**The result under comment.** A metal film of thickness $h$ is saturated with carbon at $T_1$ and cooled to $T_2$. It stays in equilibrium with graphene and releases its excess carbon at one face. The mean number of graphene layers on that face is

$$m=\frac{h\,[c(T_1)-c(T_2)]}{s}.$$

Here $c(T)$ is the carbon solubility in atoms per volume, and $s$ is the number of carbon atoms per area in one layer.

## Comments on the symbols

**On "solubility".** $c(T)$ is the dissolved concentration at which the metal coexists with graphene. It is taken not to depend on how many layers are already present, so every layer has the same carbon chemical potential. It is also taken to fall on cooling: $c(T_2)<c(T_1)$.

**On "per volume".** A film contracts as it cools, so its volume needs a convention. Let $A$ and $h$ be the face area and thickness at $T_1$, and count $c$ per unit of that reference volume at every temperature. The dissolved carbon is then $Ah\,c(T)$ atoms, with no correction for contraction. Likewise $s$ is the number of atoms in a layer covering the face, divided by the reference area $A$.

**On "areal density".** In a honeycomb with bond length $d$, the primitive vectors $(\sqrt3\,d,\,0)$ and $(\sqrt3\,d/2,\,3d/2)$ span an area $3\sqrt3\,d^2/2$. This cell holds two atoms, so, if contraction of the face is neglected,

$$s=\frac{4}{3\sqrt3\,d^2}.$$

**On "number of layers".** $m$ is the precipitated carbon divided by the carbon in one full layer. It need not be an integer. A patchy deposit and an even one with the same carbon content have the same $m$.

## First derivation: compare two inventories

**Start.** At $T_1$ the film is saturated and carries no graphene. It contains $N_1=Ah\,c(T_1)$ carbon atoms. From then on no carbon enters from outside or leaves to it.

**End.** At $T_2$ the film is in equilibrium with the graphene on its face. In a uniform metal, equal chemical potential means equal concentration, so the dissolved carbon is $N_2=Ah\,c(T_2)$.

**Difference.** Carbon atoms are conserved, and those no longer dissolved are in graphene on the chosen face. The $m$ layers hold $msA$ atoms:

$$msA=N_1-N_2=Ah\,[c(T_1)-c(T_2)].$$

Division by $sA$ gives the result.

**On "stays in equilibrium while cooling".** This derivation uses equilibrium at the two end temperatures. The path between them does not enter, provided that the released carbon ends up on the chosen face.

## Second derivation: follow the flux through the face

**The problem to solve.** Let $x$ run from the graphene face, $x=0$, to the sealed back, $x=h$, and let $n(x,t)$ be the dissolved concentration. The temperature is uniform in the film, so the diffusivity $D$ depends on time alone. With

$$\xi=\frac{x}{h},\qquad \theta(t)=\int_0^t\frac{D(t')}{h^2}\,dt',$$

Fick's law and continuity give $\partial n/\partial\theta=\partial^2n/\partial\xi^2$. The film starts at $n=c(T_1)$. The face follows the solubility, $n(0,\theta)=c(T(\theta))$, and the back obeys $\partial n/\partial\xi=0$.

**One small step.** First let a film with unit concentration have its face set to zero at $\theta=0$. Expansion in sines that meet both boundary conditions gives

$$w(\xi,\theta)=\sum_{k=0}^{\infty}\frac{2}{\lambda_k}\sin(\lambda_k\xi)\,e^{-\lambda_k^2\theta},\qquad \lambda_k=\left(k+\tfrac12\right)\pi.$$

The coefficient is $2\int_0^1\sin(\lambda_k\xi)\,d\xi=2/\lambda_k$, because $\cos\lambda_k=0$. The slope at the face is $2\sum_k e^{-\lambda_k^2\theta}$. Its integral over $\theta$ is the fraction released:

$$R(\theta)=\sum_{k=0}^{\infty}\frac{2}{\lambda_k^2}\left(1-e^{-\lambda_k^2\theta}\right).$$

**Why the whole step comes out.** Parseval's theorem for the constant function 1 reads $1=\sum_k\tfrac12(2/\lambda_k)^2=\sum_k 2/\lambda_k^2$. Hence $R(\theta)\to1$ as $\theta\to\infty$.

**Many small steps.** Let $g(\theta)=-dc/d\theta\ge0$ be the rate at which the solubility falls. Superposition gives

$$n(\xi,\theta)=c(T(\theta))+\int_0^\theta w(\xi,\theta-\theta')\,g(\theta')\,d\theta'.$$

Differentiation with respect to $\theta$ produces $-g$ from the first term and $+g$ from the upper limit, since $w(\xi,0)=1$ inside the film. These cancel, and the remaining integral satisfies the diffusion equation.

**From flux to layers.** The flux out of the face is $D\,\partial n/\partial x$ at $x=0$. Since $D\,dt=h^2d\theta$, the carbon released per area up to the end of cooling, $\theta_f$, is $h\int_0^{\theta_f}\partial n/\partial\xi|_{\xi=0}\,d\theta$. The integrand is non-negative, so the order of integration may be exchanged:

$$m_{\text{run}}=\frac hs\int_0^{\theta_f}g(\theta')\,R(\theta_f-\theta')\,d\theta'.$$

**What "slowly" has to mean.** Since $\int_0^{\theta_f}g\,d\theta'=c(T_1)-c(T_2)$, the shortfall is

$$\frac{h[c(T_1)-c(T_2)]}{s}-m_{\text{run}}=\frac hs\int_0^{\theta_f}g(\theta')\,[1-R(\theta_f-\theta')]\,d\theta'.$$

The bracket equals $\sum_k(2/\lambda_k^2)e^{-\lambda_k^2(\theta_f-\theta')}$, which is positive. Its integral over all positive arguments is $\sum_k2/\lambda_k^4$. To sum this, note that $v=\xi-\xi^2/2$ satisfies $-v''=1$ and both boundary conditions, so its sine coefficients are $2/\lambda_k^3$. Therefore

$$\sum_{k=0}^{\infty}\frac{2}{\lambda_k^4}=\int_0^1 v\,d\xi=\frac13,\qquad 0\le\frac{h[c(T_1)-c(T_2)]}{s}-m_{\text{run}}\le\frac{h\,g_{\max}}{3s}.$$

Run the same temperature path $q$ times more slowly. Then $\theta$ grows by the factor $q$ and $g_{\max}$ shrinks by it. As $q\to\infty$ the shortfall vanishes and the result follows.

## A film put through both derivations

**The model.** A model metal film stands in for a ruthenium film cooled from 1400 K to 1000 K. Its thickness is 500 nm. The solubility is assumed to be $c(T)=c_0e^{-E/k_BT}$, with assumed $c_0=$ 10²³ cm⁻³ and $E=$ 0.8 eV. The graphene bond length is assumed to be 0.142 nm. Thermal contraction is left out of the model.

| Quantity | Model value |
|---|---|
| $c(T_1)$ | 1.32 × 10²⁰ cm⁻³ |
| $c(T_2)$ | 9.29 × 10¹⁸ cm⁻³ |
| $s$ | 38.2 nm⁻² |
| $m$ | 1.61 |

**Reading the last row.** If each layer fills before the next begins, the model film carries one complete layer and a second one that covers a fraction 0.605 of the face.

**Testing "slowly".** Let the film cool at a constant rate $r=$ 1 K/s, and assume that $D$ does not drop below $D_{\min}=$ 10⁻⁹ cm²/s. Then $g=(dc/dT)\,r\,h^2/D$. The slope $dc/dT$ is proportional to $e^{-E/k_BT}/T^2$, which rises with $T$ as long as $E>2k_BT$. This holds up to $T_1$, so the largest slope is $c(T_1)E/(k_BT_1^2)$ and

$$\frac{h\,g_{\max}}{3s}\le\frac{h^3r}{3sD_{\min}}\,\frac{c(T_1)\,E}{k_BT_1^2}.$$

The right-hand side is 0.00682 layers, less than one hundredth of $m$. With $D$ held at $D_{\min}$ throughout, the shortfall integral itself gives 9.49 × 10⁻⁴ layers.

The vanishing of the shortfall as $q\to\infty$, the last step of the second derivation, is plotted here as $m_{\text{run}}$ against the cooling rate $r$, for the 500 nm model film cooled from 1400 K to 1000 K with $D$ held at $D_{\min}=$ 10⁻⁹ cm²/s. Toward slow cooling, $m_{\text{run}}$ rises to the inventory result $m$. The lower bound, $m$ minus the estimate above, meets the same limit but falls away from it at much smaller rates than $m_{\text{run}}$ itself.

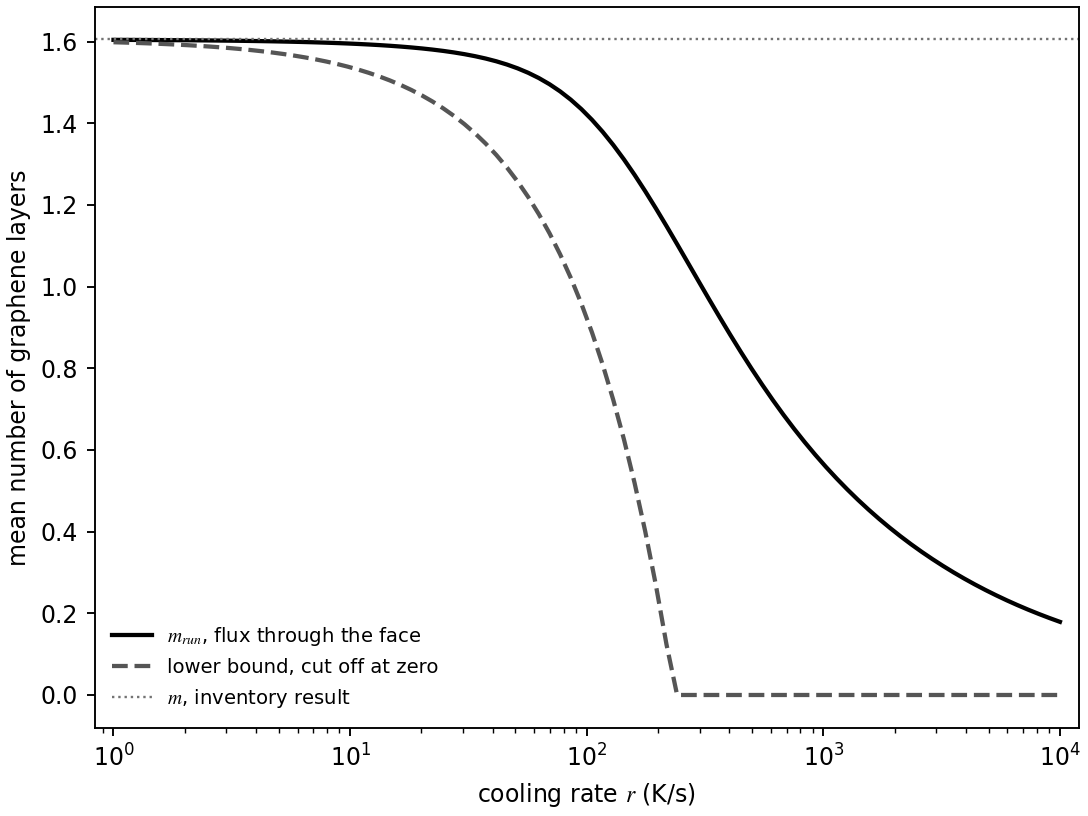

## What each route assumes

**Both routes.**
- Carbon is exchanged between the film and the graphene on one face, and with nothing else.
- The solubility is uniform through the film and independent of the layer count.
- Every layer has the same $s$.

**The inventory route.**
- The film is saturated at $T_1$ and in equilibrium with graphene at $T_2$.
- All released carbon ends on the chosen face.
- No transport law and no cooling history are needed.

**The flux route.**
- Fick's law holds, with a positive $D$ that is independent of position and concentration.
- The temperature is uniform in the film and does not rise during the run.
- The face stays at the solubility throughout, so neither nucleation nor attachment of carbon holds the flux back.
- The solubility does not rise as the temperature falls, and $g$ is bounded.
- The film starts uniformly saturated at $T_1$.
- Equilibrium throughout the film during cooling is not a premise here. It emerges in the limit of slow cooling.

**Where they are independent.** The first route subtracts the final stock from the initial one. The second adds up what crosses the face and does not use the final stock. Both rest on conservation of carbon atoms: the first for the film as a whole, the second at each point through the continuity equation.